UNIPOLAR CORONA BETWEEN COAXIAL CYLINDERS: FIELD AND CURRENT LAW

1. Model and conventions

Geometry: wire of radius a on the axis of a cylinder of inner radius R > a. Long electrodes; end effects are left out of the model. All quantities depend on r alone.

Gas: O2 at 1 atm. The wire is the negative electrode, so negative ions drift outward.

Signs: the radial field, the charge density and the wire potential relative to the cylinder are all negative here. Write E, ρ and V for their magnitudes. Gauss's law and the drift law then read as for positive charge. I > 0 is the current per unit length of wire, in A/m.

Premises of the model:
(a) Ionisation and electron attachment take place in a layer collapsed onto r = a. For r > a the charge consists of one species of negative ion.
(b) Ions drift with speed μE. The mobility μ is independent of E and r. Diffusion and gas flow are left out.
(c) No ions are created or lost in a < r < R.
(d) Kaptsov's condition: the field at the wire stays at its onset value E0 for every I ≥ 0.
(e) Steady state; permittivity ε0.

Abbreviations:
U = E0 a (a voltage)
K = I/(2π ε0 μ) (a field squared)
L = ln(R/a)
κ = K R²/U² (a pure number, proportional to I)

At I = 0 there is no space charge, so E = U/r and the onset voltage is

V0 = ∫ₐᴿ (U/r) dr = E0 a ln(R/a).

Results to be derived:

(1) E² = (E0 a/r)² + [I/(2π ε0 μ)] (1 − a²/r²), for a ≤ r ≤ R.

(2) I ≈ 8π ε0 μ V0 (V − V0)/[R² ln(R/a)], to leading order for κ → 0 and a/R → 0.

2. Route A: differential equation for the field

Step A1. Charge conservation. The same current crosses every cylinder of radius r:

I = 2π r ρ μ E, so ρ = I/(2π μ r E).

Step A2. Gauss's law in differential form:

(1/r) d(rE)/dr = ρ/ε0 = I/(2π ε0 μ r E) = K/(rE).

Multiply by r²E:

(rE) d(rE)/dr = K r.

Step A3. The left side is half the derivative of (rE)². Integrate from a, where rE = E0 a = U:

(rE)² = U² + K (r² − a²).

Division by r² gives (1).

Step A4. Voltage. Take the positive root, since E is a magnitude, and subtract V0:

V − V0 = U ∫ₐᴿ [√(1 + y) − 1] dr/r, with y = κ (r² − a²)/R².

Step A5. Split the root. For y ≥ 0,

√(1 + y) − 1 = y/2 − ½ [√(1 + y) − 1]².

Proof: expand the square; it equals 2 + y − 2√(1 + y).

Step A6. Integrate the linear part:

U ∫ₐᴿ (y/2) dr/r = [κU/(2R²)] ∫ₐᴿ (r − a²/r) dr
= [κU/(2R²)] [(R² − a²)/2 − a² L]
= κ U G/4,

where G = 1 − a²/R² − 2(a²/R²) L.

The integrand r − a²/r is positive for r > a, so G > 0. The definition shows G < 1.

Step A7. Bound the rest. Write

V − V0 = κ U G/4 − δ, δ = (U/2) ∫ₐᴿ [√(1 + y) − 1]² dr/r.

For I > 0, δ > 0. Also √(1 + y) − 1 ≤ y/2 and y < κ r²/R². Hence

δ < (U κ²/8) ∫₀ᴿ (r³/R⁴) dr = U κ²/32.

The remainder is of second order in I, while the main term is of first order.

Step A8. Solve the first-order relation for I. With κ = I R²/(2π ε0 μ U²),

V − V0 ≈ I R² G/(8π ε0 μ U),

I ≈ 8π ε0 μ U (V − V0)/(R² G).

This form holds for any fixed a/R < 1. As a/R → 0, both a²/R² and (a²/R²) L tend to zero, so G → 1. Insert U = V0/L:

I ≈ 8π ε0 μ V0 (V − V0)/[R² ln(R/a)].

This is (2).

Step A9. Voltage in closed form. For 0 < K < E0² put

c = √(U² − K a²), u = √(U² + K (R² − a²)).

Then rE = √(c² + K r²). The function

F(r) = √(c² + K r²) − c artanh[c/√(c² + K r²)]

has derivative √(c² + K r²)/r = E. Therefore

V = u − U + c [artanh(c/U) − artanh(c/u)].

No expansion in κ enters this relation.

3. Route B: follow one shell of ions, then add potentials

Step B1. Charge inside a moving shell. Watch a thin cylindrical shell of ions that leaves the wire at t = 0. Ions that leave later follow the same path with a delay, so they stay behind it. At time t their charge per unit length is I t.

The wire, with its collapsed layer, carries the net charge per unit length λ0 = 2π ε0 a E0 = 2π ε0 U. Kaptsov's condition keeps it constant. The charge inside the shell is therefore

λ(t) = λ0 + I t.

Step B2. Motion. Gauss's law in integral form gives the field at the shell, E = λ/(2π ε0 r). Charge farther out does not contribute, by symmetry. The drift law becomes

r dr/dt = μ (λ0 + I t)/(2π ε0).

The right side is a known function of time. Integrate from r = a:

r² − a² = [μ/(π ε0)] (λ0 t + I t²/2).

Step B3. Eliminate time. Expand the square:

λ² = (λ0 + I t)² = λ0² + 2I (λ0 t + I t²/2)
= λ0² + 2π ε0 I (r² − a²)/μ.

Step B4. Field. Divide by (2π ε0 r)²:

E² = [λ0/(2π ε0 r)]² + I (r² − a²)/(2π ε0 μ r²).

Since λ0/(2π ε0) = E0 a, this is (1). In steady state every shell repeats the motion, so the formula gives the field at all radii at one instant.

Step B5. Transit time. Set r = R, so that λ = λ0 √[1 + κ (1 − a²/R²)]. The time of flight is

τ = (λ0/I) {√[1 + κ (1 − a²/R²)] − 1}.

Step B6. Voltage by superposition. A shell with charge dq per unit length at radius r makes no field inside itself. Outside it makes the field dq/(2π ε0 r′) at radius r′. Its share of the voltage between wire and cylinder is

dq ln(R/r)/(2π ε0).

The wire charge λ0 contributes V0. Charge on the outer cylinder makes no field for r < R. The shells in flight have ages t from 0 to τ, and those with ages in dt carry dq = I dt. Hence

V − V0 = [I/(2π ε0)] ∫₀^τ ln[R/r(t)] dt.

Step B7. Small current. Change the variable from t to r by Step B2:

dt = 2π ε0 r dr/(μ λ).

As I → 0, λ → λ0 for all r between a and R. The prefactor already contains I, so first order needs this limit and no more:

V − V0 ≈ [I/(μ λ0)] ∫ₐᴿ r ln(R/r) dr.

Integrate by parts:

∫ₐᴿ r ln(R/r) dr = (R² − a²)/4 − (a²/2) L = R² G/4.

Step B8. Current. Insert λ0 = 2π ε0 U:

V − V0 ≈ I R² G/(8π ε0 μ U).

With G → 1 for a/R → 0 and U = V0/L,

I ≈ 8π ε0 μ V0 (V − V0)/[R² ln(R/a)].

This is (2) again. The logarithm ln(R/r) is here the weight of a charge at r; in Route A the same coefficient came from the increase of the field.

4. Consequences

Direction of the error. Step A7 gives V − V0 < κ U G/4 for every I > 0. Therefore

I > 8π ε0 μ U (V − V0)/(R² G) > 8π ε0 μ V0 (V − V0)/(R² L).

Law (2) gives too small a current at every V > V0, within the premises (a) to (e).

Meaning of "near onset". The shortfall δ, divided by the main term κ U G/4, is less than κ/(8G). The relative error of the linear law of Step A8 is therefore small if κ ≪ 8G. For a thin wire, G → 1 and κ ≈ 4(V − V0)/U to first order, so this sufficient condition compares the overvoltage with U = V0/L.

Charge density. From Step A1 and (1),

ρ = I/{2π μ √[U² + K (r² − a²)]}.

As κ → 0 this tends to the uniform value I/(2π μ U) at leading order. A uniform density ρ filling the gap adds ρR²/(4ε0) to the voltage for a/R → 0. Insertion of ρ = I/(2π μ U) returns I R²/(8π ε0 μ U), the coefficient found above.

Townsend's form. Replace the factor V0 in (2) by V:

I ≈ 8π ε0 μ V (V − V0)/[R² ln(R/a)].

The two forms differ by the factor V/V0 = 1 + (V − V0)/V0, which tends to 1 at onset. Both have the same leading term. The second-order term in V − V0 is not fixed by the first-order derivation.

Uniform field. If K = E0², (1) gives E = E0 at every r. For K < E0² the field falls outward; for K > E0² it rises outward.

5. Numbers for an O2 model

Given: a = 0.1 mm, R = 20 mm, gas temperature 300 K, pressure 1 atm.

Assumed: onset field E0 = 100 kV/cm and ion mobility μr = 2.5 cm²/(V s) at 1 atm and 273.15 K. The model keeps the product of μ and gas number density N fixed. With the ideal-gas law N = p/(kB T),

μ = μr Nr/N = 2.75 cm²/(V s) at 300 K and 1 atm,

where Nr is the density at the reference state.

Onset: U = 1000 V, L = 5.30, V0 = 5.30 kV. The finite-wire factor is G = 0.99971.

For three given currents, V − V0 follows from the integral of Step A4. It is then put into law (2) and into Townsend's form.

I = 1 µA/m:
κ = 0.0262; V − V0 = 6.52 V; law (2) returns 0.996 µA/m; Townsend's form returns 0.9977 µA/m.

I = 10 µA/m:
κ = 0.262; V − V0 = 63.5 V; law (2) returns 9.70 µA/m; Townsend's form returns 9.81 µA/m.

I = 100 µA/m:
κ = 2.62; V − V0 = 530 V; law (2) returns 80.9 µA/m; Townsend's form returns 89.0 µA/m.

In all three cases both forms lie below the current that was put in, and Townsend's form lies nearer to it. The relative shortfall of law (2) grows from the first case to the third.

The curve of the full integral bends away below the straight line of law (2) as the current rises, and Townsend's form runs between them. Plotted is the overvoltage V − V0 that each relation requires for a given current I, with a = 0.1 mm, R = 20 mm, E0 = 100 kV/cm and μ = 2.75 cm²/(V s) held fixed.

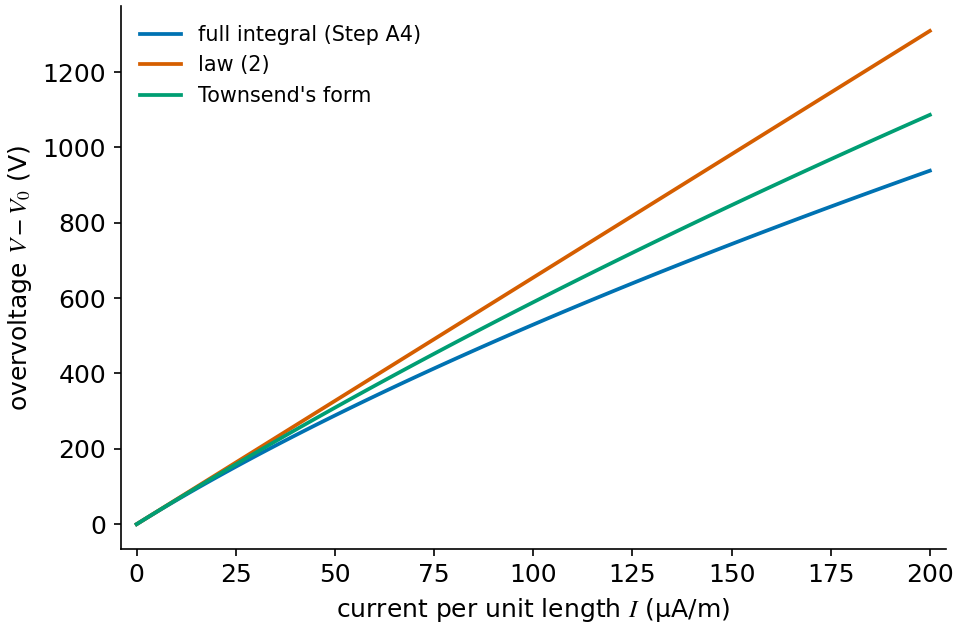

At I = 10 µA/m:
- Field at the cylinder: 562 V/cm, against U/R = 500 V/cm without space charge.
- Transit time: τ = 0.686 ms.
- Density of singly charged ions: 3.62 × 10⁷ cm⁻³ at the wire and 3.22 × 10⁷ cm⁻³ at the cylinder.

Current that doubles the field at the cylinder. Set r = R in (1) and require E = 2U/R:

K (R² − a²) = 3U², so I = 6π ε0 μ U²/(R² − a²) = 115 µA/m.

These values belong to the model with its assumed E0 and μr.

6. What each route assumes

Both routes:
- axial symmetry and long electrodes;
- one ion species with constant μ, without diffusion or gas flow;
- no source or loss of ions in the gap;
- wire field fixed at E0;
- Gauss's law with permittivity ε0;
- for (2), leading order as κ → 0, then a/R → 0.

Route A:
- a steady state from the outset, so that I is the same at every r;
- a differentiable profile rE, so that Gauss's law can be used locally;
- E > 0, which selects the root in Step A4.
It needs no ion path and no transit time. Its remainder bound gives a sufficient condition on κ.

Route B:
- constant emission I after the chosen shell has left;
- identical paths for successive shells, so that none overtakes another;
- superposition of the potentials of separate shells.
The path of a shell does not depend on the charge ahead of it. Steps B1 to B3 therefore hold for that shell even if the outer part of the gap is not yet steady. The steady state enters in Step B4, where the shells are joined into one profile, and in Step B6, where ages from 0 to τ fill the gap.

The routes share the physical premises but not the method. Route A integrates a field equation over radius and expands the line integral of E. Route B integrates an equation of motion over time and adds the potentials of charges.